# What would knowing the stress exponent be worth?

Metal lines under tension can fail when vacancies gather into a void. In a model test, parts age in ovens at several temperatures, and their lifetimes are fitted with a stress that vanishes at temperature $T_0$ and a voiding rate that grows as stress to the power $n$. The parameter values are assumed, not measured.

Near the best fit, the misfit (deviance) is treated as quadratic:

$$D = a x^2 + 2bxy + c y^2,$$

where $x$ and $y$ are the distances of $T_0$ and $n$ from their best values. The other fit parameters are readjusted throughout. The red staircase looks for the minimum by refitting $T_0$ at fixed $n$, then $n$ at fixed $T_0$, and so on.

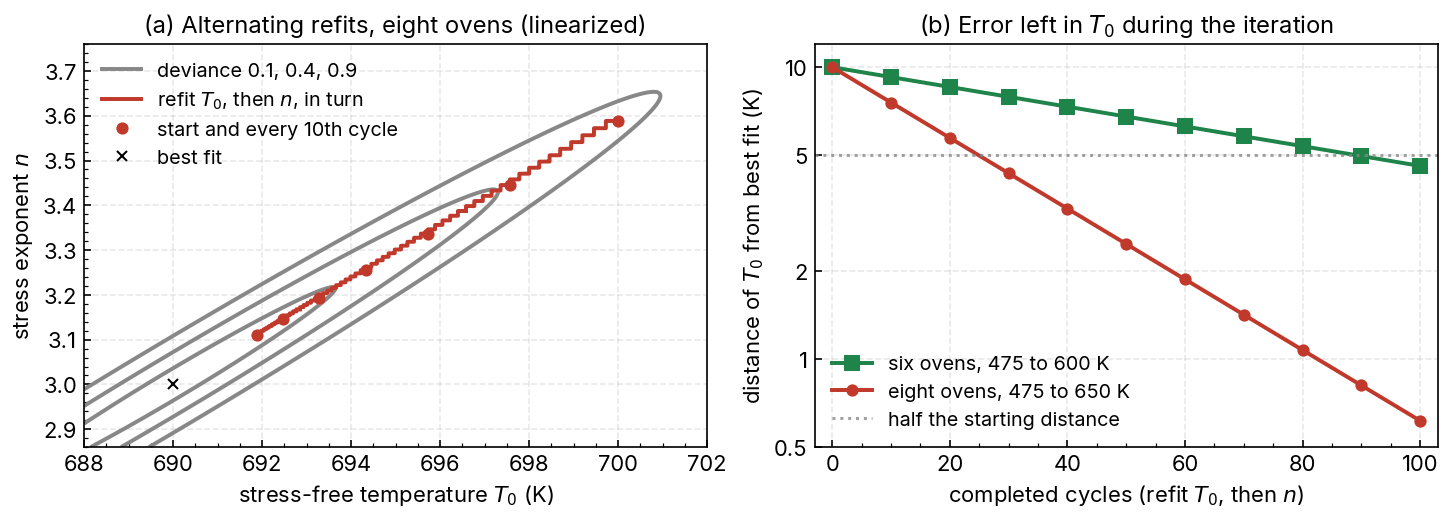

**Question.** Suppose a separate experiment fixed $n$ exactly. By what factor would the standard error of $T_0$ shrink in the eight-oven test? Use the red line in panel (b).

- **A.** about 4
- **B.** about 6
- **C.** about 11
- **D.** about 37

## Answer: B

Refitting $T_0$ sets $x=-by/a$; refitting $n$ then sets $y=-bx/c$. Each full cycle therefore multiplies the remaining distance by

$$q=\frac{b^2}{ac}.$$

The red line meets the dotted one after about 25 cycles, so $q\approx 0.5^{1/25}\approx 0.973$.

The same $q$ governs the uncertainty. With $n$ known, $y=0$ and $D=ax^2$. With $n$ free, minimizing over $y$ leaves $D=a(1-q)x^2$, a much flatter valley. The standard error is the $x$ at which $D=1$, so the two errors differ by the factor

$$\frac{1}{\sqrt{1-q}}\approx\frac{1}{\sqrt{0.027}}\approx 6.$$

A slow search and a poorly determined $T_0$ have the same origin: a change in one parameter is almost undone by a change in the other.

Panel (a) offers a check. On the innermost ellipse, measure how far the right-hand tip lies from the cross in $T_0$. Then measure from the cross horizontally to the same curve, keeping $n=3$. The ratio of the two distances is the factor you want.

## Why the others fail

- **A** takes 0.973 for the correlation coefficient $\rho$ between the two estimates. One cycle contains two refits, so $q=\rho^2$; squaring it again gives $1/\sqrt{1-0.973^2}\approx 4$.
- **C** follows from the green line's crossing, which belongs to the test without the two hottest ovens. There the valley is so long that the quadratic form no longer describes the real uncertainty.
- **D** is $1/(1-q)$, the factor for the variance. The standard error is its square root.